# Local-field correction of infrared and Raman intensities

## 1. Conventions and statement

SI units, nonmagnetic media. Fields are written $\mathrm{Re}(\mathbf E\,e^{-i\omega t})$, with $\mathbf E$ the macroscopic (Maxwell) field. A plane wave in a transparent medium of index $n$ has irradiance $I=\tfrac12 n\varepsilon_0c|E|^2$. Polarization vectors $\mathbf e$ are real unit vectors.

**Molecules.** Identical, nonpolar, randomly oriented, number density $N$. Each has a real scalar electronic polarizability $\alpha_e$ and one harmonic mode with mass-weighted coordinate $Q$ and gas-phase frequency $\omega_v$. Dipole moment and polarizability are linear in $Q$:

$$\boldsymbol\mu=\boldsymbol\mu'Q,\qquad \boldsymbol\alpha=\alpha_e\mathbf 1+\boldsymbol\alpha'Q .$$

The tensor $\boldsymbol\alpha'$ is real and symmetric. The quantities $\alpha_e$, $\boldsymbol\mu'$, $\boldsymbol\alpha'$ are the same in both phases. Angle brackets denote the orientational average, so $\langle(\mathbf e\cdot\boldsymbol\mu')^2\rangle=|\boldsymbol\mu'|^2/3$. Abbreviation:

$$\omega_p^2=\frac{N|\boldsymbol\mu'|^2}{3\varepsilon_0}.$$

**Indices.** $n$ is the background index at the infrared band, the part due to $\alpha_e$. Its values at the laser frequency $\omega_0$ and the Stokes frequency $\omega_s$ are $n_0$ and $n_s$. The gas is the limit $N\to0$, in which all three tend to 1.

**Infrared intensity.** The irradiance falls as $e^{-az}$. The integrated absorption per molecule is

$$A=\frac1N\int_0^\infty a(\omega)\,d\omega .$$

The molar value on a wavenumber scale is $\tilde A=N_AA/(2\pi c)$.

**Raman cross-section.** $d\sigma/d\Omega$ is the Stokes power per molecule and unit solid angle, with polarization $\mathbf e_s$, divided by the incident irradiance. Solid angle and irradiance are taken inside the medium. The phases are compared at equal $\omega_0$, $\omega_s$ and vibrational amplitude.

**To be derived.** With $f=(n^2+2)/3$, and $f_0$, $f_s$ formed likewise from $n_0$, $n_s$, the Polo–Wilson relation is

$$\frac{A_{\rm cond}}{A_{\rm gas}}=\frac{f^2}{n}=\frac1n\left(\frac{n^2+2}{3}\right)^2, \tag{1}$$

and its Raman counterpart is

$$\frac{(d\sigma/d\Omega)_{\rm cond}}{(d\sigma/d\Omega)_{\rm gas}}=\frac{n_s}{n_0}\left(\frac{n_0^2+2}{3}\right)^2\left(\frac{n_s^2+2}{3}\right)^2. \tag{2}$$

## 2. Route I: dielectric function and classical waves

Method: build the complex dielectric function of the whole medium, then read the attenuation from the complex index.

### Lorentz field

Draw an imaginary sphere around one molecule, large compared with the molecular spacing and small compared with the wavelength. The polarization $\mathbf P$ is uniform on this scale. Measure $\theta$ from $\mathbf P$.

The matter outside leaves a charge density $-P\cos\theta$ on the sphere. Its field at the centre lies along $\mathbf P$ and has magnitude

$$\frac{P}{4\pi\varepsilon_0}\int\cos^2\theta\,d\Omega=\frac{P}{3\varepsilon_0}.$$

The molecules inside are taken to be isotropically distributed, each carrying the mean dipole. Their field is proportional to $\int(3\cos^2\theta-1)\,d\Omega=0$. Hence

$$\mathbf E_{\rm loc}=\mathbf E+\frac{\mathbf P}{3\varepsilon_0}. \tag{3}$$

### Dielectric function

Give the mode a damping rate $\gamma>0$:

$$\ddot Q+\gamma\dot Q+\omega_v^2Q=\boldsymbol\mu'\cdot\mathbf E_{\rm loc}.$$

Solve at frequency $\omega$ and average $\boldsymbol\mu'Q$ over orientations. The vibrational polarizability is

$$\alpha_v=\frac{|\boldsymbol\mu'|^2/3}{\omega_v^2-\omega^2-i\gamma\omega}.$$

Put $x_e=N\alpha_e/3\varepsilon_0$ and $x_v=N\alpha_v/3\varepsilon_0$, with $x_e$ constant in the infrared. Insert (3) in $\mathbf P=N(\alpha_e+\alpha_v)\mathbf E_{\rm loc}$ and use $\mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E$:

$$\varepsilon=\frac{3}{1-x_e-x_v}-2. \tag{4}$$

This is the Lorentz–Lorenz equation. Setting $x_v=0$ defines the background:

$$x_e=\frac{n^2-1}{n^2+2},\qquad \frac1{1-x_e}=\frac{n^2+2}{3}=f .$$

Subtract the background from (4):

$$\varepsilon-n^2=\frac{3f}{1-fx_v}-3f=\frac{3f^2x_v}{1-fx_v}.$$

Insert $3x_v=\omega_p^2/(\omega_v^2-\omega^2-i\gamma\omega)$:

$$\varepsilon=n^2+\frac{f^2\omega_p^2}{\omega_{\rm I}^2-\omega^2-i\gamma\omega},\qquad \omega_{\rm I}^2=\omega_v^2-\tfrac13f\omega_p^2 . \tag{5}$$

The band is again a damped oscillator, with its strength multiplied by $f^2$ and its frequency lowered. Stability requires $\omega_{\rm I}^2>0$.

### Area of a weak band

Write $\sqrt\varepsilon=n_r+i\kappa$. A wave $e^{i\omega\sqrt\varepsilon z/c}$ then has $a=2\omega\kappa/c$.

Call the band weak if $\gamma\ll\omega_{\rm I}$ and the value of $|\varepsilon-n^2|/n^2$ at resonance is small:

$$\eta=\frac{f^2\omega_p^2}{n^2\gamma\,\omega_{\rm I}}\ll1 .$$

To first order in $\eta$, $\sqrt\varepsilon=n+(\varepsilon-n^2)/2n$. Thus $\kappa=\mathrm{Im}\,\varepsilon/2n$ and

$$a(\omega)=\frac{f^2\omega_p^2}{nc}\,\frac{\gamma\omega^2}{(\omega_{\rm I}^2-\omega^2)^2+\gamma^2\omega^2}. \tag{6}$$

With $t=\omega-\omega_{\rm I}^2/\omega$ the last fraction is $\gamma/(t^2+\gamma^2)$. The substitution $\omega\to\omega_{\rm I}^2/\omega$ leaves $t^2$ unchanged and turns $d\omega$ into $(\omega_{\rm I}^2/\omega^2)\,d\omega$. Average the two forms of the integral and use $dt=(1+\omega_{\rm I}^2/\omega^2)\,d\omega$:

$$\int_0^\infty\frac{\gamma\,d\omega}{t^2+\gamma^2}=\frac12\int_{-\infty}^{\infty}\frac{\gamma\,dt}{t^2+\gamma^2}=\frac\pi2 .$$

Width and position have dropped out:

$$A_{\rm cond}=\frac{\pi f^2\omega_p^2}{2ncN}=\frac{f^2}{n}\,\frac{\pi|\boldsymbol\mu'|^2}{6\varepsilon_0c}. \tag{7}$$

For the gas $n=f=1$, so $A_{\rm gas}=\pi|\boldsymbol\mu'|^2/(6\varepsilon_0c)$. The ratio is (1).

### Area without the expansion

For $\gamma>0$ and $\omega_{\rm I}^2>0$ the poles and zeros of (5) lie in the lower half-plane. So $\sqrt\varepsilon-n$ is analytic in the upper half-plane and vanishes at infinity. The Kramers–Kronig relation applies:

$$n_r(\omega)-n=\frac2\pi\,\mathcal P\!\int_0^\infty\frac{\omega'\kappa(\omega')}{\omega'^2-\omega^2}\,d\omega' .$$

As $\omega\to\infty$, the left side behaves as $-f^2\omega_p^2/(2n\omega^2)$ by (5), and the right side as $-(2/\pi\omega^2)\int\omega'\kappa\,d\omega'$. Therefore

$$\int_0^\infty\omega\kappa\,d\omega=\frac{\pi f^2\omega_p^2}{4n}.$$

Multiplying by $2/(Nc)$ gives (7) again. With a constant background, $\eta\ll1$ is needed for the line shape (6), but not for the area over all frequencies.

### Raman scattering

At $\omega_0$ and $\omega_s$ the medium is transparent and is described by $\alpha_e$.

**Excitation.** With $\mathbf P=\varepsilon_0(n_0^2-1)\mathbf E$, (3) gives the local laser field $f_0E_0\mathbf e_0$. Let $Q$ oscillate as a cosine of amplitude $Q_0$. The product of two cosines puts half the amplitude at the difference frequency, so the Stokes dipole is

$$\mathbf p_s=\tfrac12Q_0f_0E_0\,\boldsymbol\alpha'\cdot\mathbf e_0 .$$

**Emission.** Treat $\mathbf p_s$ as a source polarization $\mathbf P_s$ that contributes to the Lorentz field. At $\omega_s$,

$$\mathbf P=3\varepsilon_0x_e\left(\mathbf E+\frac{\mathbf P}{3\varepsilon_0}\right)+\mathbf P_s
\quad\Rightarrow\quad
\mathbf P=\varepsilon_0(n_s^2-1)\mathbf E+f_s\mathbf P_s .$$

Maxwell's equations thus contain a dipole $f_s\mathbf p_s$ in a continuum of index $n_s$. Its far field, for $\mathbf e_s$ transverse to the direction of observation, is

$$\mathbf e_s\cdot\mathbf E=\frac{\omega_s^2f_s\,(\mathbf e_s\cdot\mathbf p_s)}{4\pi\varepsilon_0c^2}\,\frac{e^{in_s\omega_sr/c}}{r}.$$

The power per solid angle is $r^2$ times the irradiance:

$$\frac{dW}{d\Omega}=\frac{n_sf_s^2\omega_s^4\,|\mathbf e_s\cdot\mathbf p_s|^2}{32\pi^2\varepsilon_0c^3}.$$

Different molecules vibrate with independent phases, so their powers add. Divide by $\tfrac12n_0\varepsilon_0c|E_0|^2$ and put $G=\langle(\mathbf e_s\cdot\boldsymbol\alpha'\cdot\mathbf e_0)^2\rangle$:

$$\frac{d\sigma}{d\Omega}=\frac{n_s}{n_0}\,f_0^2f_s^2\,\frac{\omega_s^4\,G\,Q_0^2}{64\pi^2\varepsilon_0^2c^4}. \tag{8}$$

The last fraction is the gas value. The ratio is (2).

## 3. Route II: molecular cavity and golden rule

Method: place one molecule in a real cavity, quantize the field of the surrounding medium, and count transitions. Neither (3) nor (4) is used.

### Field in the cavity

A point dipole $\mathbf p$ sits at the centre of an empty sphere of radius $b$, in a continuum of permittivity $n^2$. The field far away is $\mathbf E$. The radius is small compared with the wavelength, so electrostatics applies. By linearity it suffices to take $\mathbf p$ parallel to $\mathbf E$:

$$\phi_{\rm in}=\left(\frac{p}{4\pi\varepsilon_0r^2}-Fr\right)\cos\theta,\qquad 
\phi_{\rm out}=\left(\frac{B}{r^2}-Er\right)\cos\theta .$$

Here $F$ is the field acting on the molecule. Put $u=p/(4\pi\varepsilon_0b^3)$ and $w=B/b^3$. Continuity of $\phi$ and of the normal displacement at $r=b$ gives

$$u-F=w-E,\qquad 2u+F=n^2(E+2w).$$

Eliminate $w$:

$$\mathbf F=g\mathbf E+\rho\,\mathbf p,\qquad g=\frac{3n^2}{2n^2+1},\qquad \rho=\frac{2(n^2-1)}{(2n^2+1)\,4\pi\varepsilon_0b^3}.$$

The two terms are Onsager's cavity field and reaction field. Insert $\mathbf p=\alpha_e\mathbf F+\boldsymbol\mu'Q$ and define $y=\alpha_e/(4\pi\varepsilon_0b^3)$:

$$\mathbf F=L\mathbf E+\frac{\rho\,\boldsymbol\mu'Q}{1-\rho\alpha_e},\qquad 
L=\frac{g}{1-\rho\alpha_e}=\frac{3n^2}{2n^2+1-2(n^2-1)y}. \tag{9}$$

### Closure for a neat liquid

Let each cavity have the volume per molecule, $\tfrac43\pi b^3N=1$. Then $N\alpha_e=3\varepsilon_0y$.

The continuum consists of the same molecules, so its background polarization obeys $\varepsilon_0(n^2-1)E=N\alpha_eLE$, or $n^2-1=3yL$. Insert (9):

$$(n^2-1)(2n^2+1)=y\,[\,9n^2+2(n^2-1)^2\,]=y\,(2n^2+1)(n^2+2).$$

Hence

$$y=\frac{n^2-1}{n^2+2},\qquad L=\frac{n^2-1}{3y}=\frac{n^2+2}{3}=f. \tag{10}$$

### Coupling to the mode

The force on $Q$ is $\boldsymbol\mu'\cdot\mathbf F+\tfrac12\mathbf F\cdot\boldsymbol\alpha'\cdot\mathbf F$. In the first term, the part of (9) proportional to $Q$ changes the force constant:

$$\omega_{\rm II}^2=\omega_v^2-\frac{\rho|\boldsymbol\mu'|^2}{1-\rho\alpha_e}=\omega_v^2-\frac{2(n^2-1)}{3n^2}\,f\omega_p^2 . \tag{11}$$

The parts of the force that do not contain $Q$ give the interaction to first order in $Q$. Keep the term linear in the infrared field and the cross term between laser and Stokes fields:

$$H_{\rm IR}=-L\,Q\,\boldsymbol\mu'\cdot\mathbf E,\qquad 
H_{\rm R}=-L_0L_s\,Q\;\mathbf E_s\cdot\boldsymbol\alpha'\cdot\mathbf E_0 .$$

Here $L_0$ and $L_s$ are the values of $L$ at $\omega_0$ and $\omega_s$. The oscillator matrix elements are

$$|\langle v+1|Q|v\rangle|^2=(v+1)\,Q_{10}^2,\qquad Q_{10}^2=\frac{\hbar}{2\omega_{\rm II}} .$$

### Photons in the medium

Let $n_g=n+\omega\,dn/d\omega$ be the group index. Brillouin's formula for a transparent dispersive medium gives the mean energy density of a wave of amplitude $E$:

$$\frac{\varepsilon_0}{4}\left[\frac{d(\omega n^2)}{d\omega}+n^2\right]|E|^2=\tfrac12\varepsilon_0nn_g|E|^2 .$$

Write the field of one mode at the molecule as $\mathcal E\,\mathbf e\,(\hat a+\hat a^\dagger)$, in a quantization volume $V$. A large photon number $M$ corresponds to $|E|^2=4M\mathcal E^2$ and to the energy $M\hbar\omega$. Photons move at $c/n_g$. The field per photon and the photon flux are therefore

$$\mathcal E^2=\frac{\hbar\omega}{2\varepsilon_0nn_gV},\qquad \Phi=\frac{Mc}{n_gV}. \tag{12}$$

With $k=n\omega/c$ and $dk/d\omega=n_g/c$, the number of modes of one polarization per unit frequency and solid angle is

$$D=\frac{Vk^2}{8\pi^3}\frac{dk}{d\omega}=\frac{Vn^2n_g\omega^2}{8\pi^3c^3}. \tag{13}$$

### Absorption

A molecule in level $v$ absorbs with weight $v+1$ and undergoes stimulated emission with weight $v$. The difference is 1, so the net rate is independent of the level populations. Fermi's golden rule gives

$$\Gamma=\frac{2\pi}{\hbar^2}\,ML^2\mathcal E^2\,\frac{|\boldsymbol\mu'|^2}{3}\,Q_{10}^2\,\delta(\omega-\omega_{\rm II}).$$

For independent absorbers $a=N\Gamma/\Phi$. By (12), $M$, $V$ and $n_g$ cancel:

$$\frac aN=\frac{L^2}{n}\,\frac{\pi|\boldsymbol\mu'|^2}{6\varepsilon_0c}\,\frac{\omega}{\omega_{\rm II}}\,\delta(\omega-\omega_{\rm II}).$$

Integrate over $\omega$:

$$A_{\rm cond}=\frac{L^2}{n}\,\frac{\pi|\boldsymbol\mu'|^2}{6\varepsilon_0c}. \tag{14}$$

With $L=f$ from (10), this is (7), prefactor included. Relation (1) follows.

### Raman scattering

$H_{\rm R}$ removes one of $M$ laser photons, creates a Stokes photon in an empty mode, and takes $v=0$ to $v=1$. The golden rule gives

$$\frac{d\Gamma}{d\Omega}=\frac{2\pi}{\hbar^2}\,ML_0^2L_s^2\,\mathcal E_0^2\mathcal E_s^2\,G\,Q_{10}^2\,D_s .$$

From (12) and (13),

$$\frac{M\mathcal E_0^2}{\Phi_0}=\frac{\hbar\omega_0}{2\varepsilon_0n_0c},\qquad 
\mathcal E_s^2D_s=\frac{\hbar n_s\omega_s^3}{16\pi^3\varepsilon_0c^3}.$$

Both group indices have cancelled. Divide the rate by $\Phi_0$, and multiply by $\omega_s/\omega_0$ to convert a photon ratio into a power ratio:

$$\frac{d\sigma}{d\Omega}=\frac{n_s}{n_0}\,L_0^2L_s^2\,\frac{\omega_s^4\,G\,Q_{10}^2}{16\pi^2\varepsilon_0^2c^4}. \tag{15}$$

With $L_0=f_0$ and $L_s=f_s$ the ratio to the gas value is (2). Equations (8) and (15) coincide for $Q_0=2Q_{10}$.

## 4. What each route assumes

**Both routes**

- An isotropic, nonmagnetic medium with a transparent background.
- Nonpolar point molecules with scalar $\alpha_e$ and a harmonic mode.
- Dipole and polarizability linear in $Q$, with $\alpha_e$, $\boldsymbol\mu'$ and $\boldsymbol\alpha'$ unchanged by condensation.
- Incoherent Raman scattering, with the conventions of Section 1.

**Route I**

- Mean field: each neighbour carries the average dipole, and the near field sums to zero.
- The same field (3) acts on the electronic and the vibrational polarization, and the Raman source contributes to it.
- Classical motion with constant damping; $Q_0$ is an input.
- A constant infrared background and $\omega_{\rm I}^2>0$. The line shape (6) also needs a weak band; the total area does not.

**Route II**

- A sharp spherical cavity, with a continuum starting at its wall.
- Cavities that fill the volume and hold molecules identical to those of the medium. This premise turns $L$ into $f$.
- First-order transition rates and independent absorbers.
- Photon modes of the background, unaltered by the band. This is the weak-band premise of this route.
- $\omega_{\rm II}^2>0$. Dispersion of the background is allowed, since $n_g$ cancels.

**Origin of the factors**

| Factor | Route I | Route II |
|---|---|---|
| $f^2$ | slope of $\varepsilon$ with respect to $3x_v$ | squared coupling $L^2$ |
| $1/n$ | slope of $\sqrt\varepsilon$ with respect to $\varepsilon$ | $\mathcal E^2$ divided by photon flux |
| $1/n_0$ | incident irradiance | $\mathcal E_0^2$ divided by photon flux |
| $n_s$ | irradiance of the dipole wave | $\mathcal E_s^2$ times mode density |

**Band shift.** Route I shifts the band through the mean polarization, Route II through the molecule's own reaction field. By (5) and (11),

$$\frac{\omega_v^2-\omega_{\rm II}^2}{\omega_v^2-\omega_{\rm I}^2}=\frac{2(n^2-1)}{n^2}.$$

The shifts differ unless $n^2=2$. The areas agree because neither (7) nor (14) contains the band frequency.

**Dilute solute.** For a guest molecule in a host of index $n$, the closure (10) is dropped, while (9) and (14) remain, with $A$ counted per guest molecule. Define a guest index $n_m$ by $y=(n_m^2-1)/(n_m^2+2)$. Then

$$L=\frac{n^2(n_m^2+2)}{2n^2+n_m^2},\qquad L-f=\frac{2(n^2-1)(n_m^2-n^2)}{3(2n^2+n_m^2)}. \tag{16}$$

For $n>1$, Route II gives (1) when $n_m=n$, a larger ratio when $n_m>n$, and a smaller one when $n_m<n$. A guest with $\alpha_e=0$ has $n_m=1$ and $L=g$.

## 5. Example: C–H stretch of a model deposition precursor

Compare the vapour and the neat liquid of a model nonpolar precursor for dielectric films. It has one C–H stretch, active in both spectra. All its parameters are assumed, and the results are those of the model:

- Band at 2900 cm⁻¹, with width $\gamma/2\pi c$ of 30 cm⁻¹.
- $|\boldsymbol\mu'|=q/\sqrt m$, with effective charge $q$ = 0.2 $e$ and reduced mass $m$ = 1 amu.
- Liquid number density 5 × 10²¹ cm⁻³.
- Indices $n$ = 1.40, $n_0$ = 1.43 and $n_s$ = 1.42.

| Quantity | Value |
|---|---|
| $f$ | 1.32 |
| Weak-band parameter $\eta$ | 0.034 |
| $\tilde A_{\rm gas}$ | 39.0 km/mol |
| $\tilde A_{\rm cond}$ | 48.5 km/mol |
| Infrared ratio (1) | 1.245 |
| $a(\omega_{\rm I})$ from (6) | 855 cm⁻¹ |
| Downward shift, Route I | 0.249 cm⁻¹ |
| Downward shift, Route II | 0.244 cm⁻¹ |
| Raman ratio (2) | 3.24 |

Numerical integration of $2\omega\kappa/c$, with $\kappa$ from the unexpanded equation (4), gives an infrared ratio of 1.245. Multiplying $|\boldsymbol\mu'|^2$ by 100 raises $\eta$ to 3.4; the integrated ratio is then 1.245, as the Kramers–Kronig argument of Section 2 requires.

Applying the gas formula to the liquid's band area would overestimate $|\boldsymbol\mu'|$ by the factor $f/\sqrt n$ = 1.12.

For a dilute guest in the same liquid, (14) and (16) give an infrared ratio of 1.02 at $n_m=1$, and of 1.36 at an assumed $n_m$ = 1.6.

Dropping the closure (10) replaces $f$ by the $L$ of (16), and the figure shows the effect on the infrared ratio $L^2/n$ as the index $n$ of the liquid varies, for guests with fixed $n_m=1$ and $n_m$ = 1.6. The curve of the polarizable guest crosses the Polo–Wilson curve (1) of the neat liquid at $n=n_m$, lying above it for $1<n<n_m$ and below it beyond. For $n_m=1$ the factors $g^2$ and $1/n$ nearly cancel, and the ratio stays close to 1.

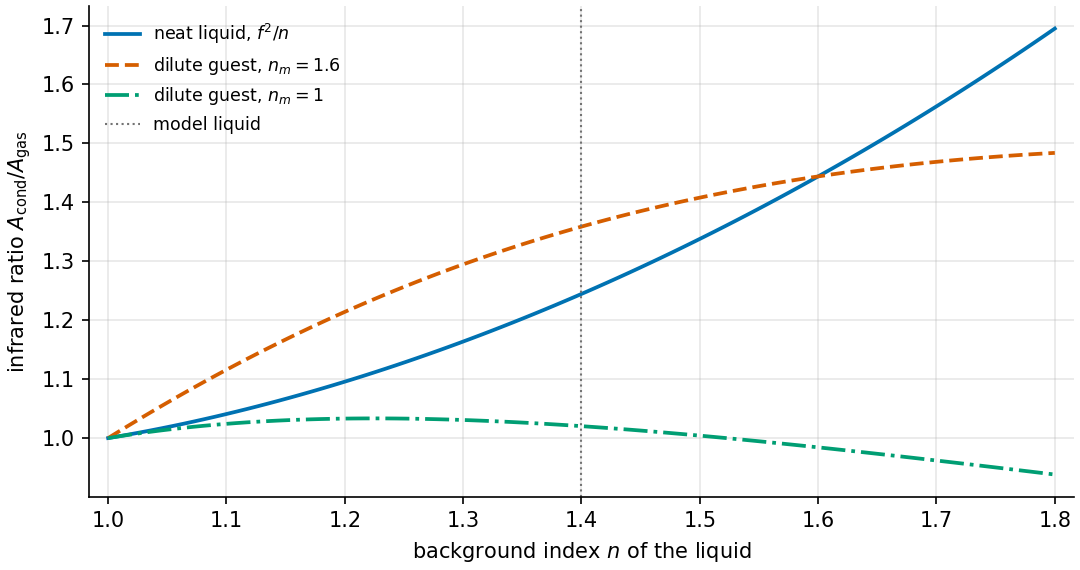

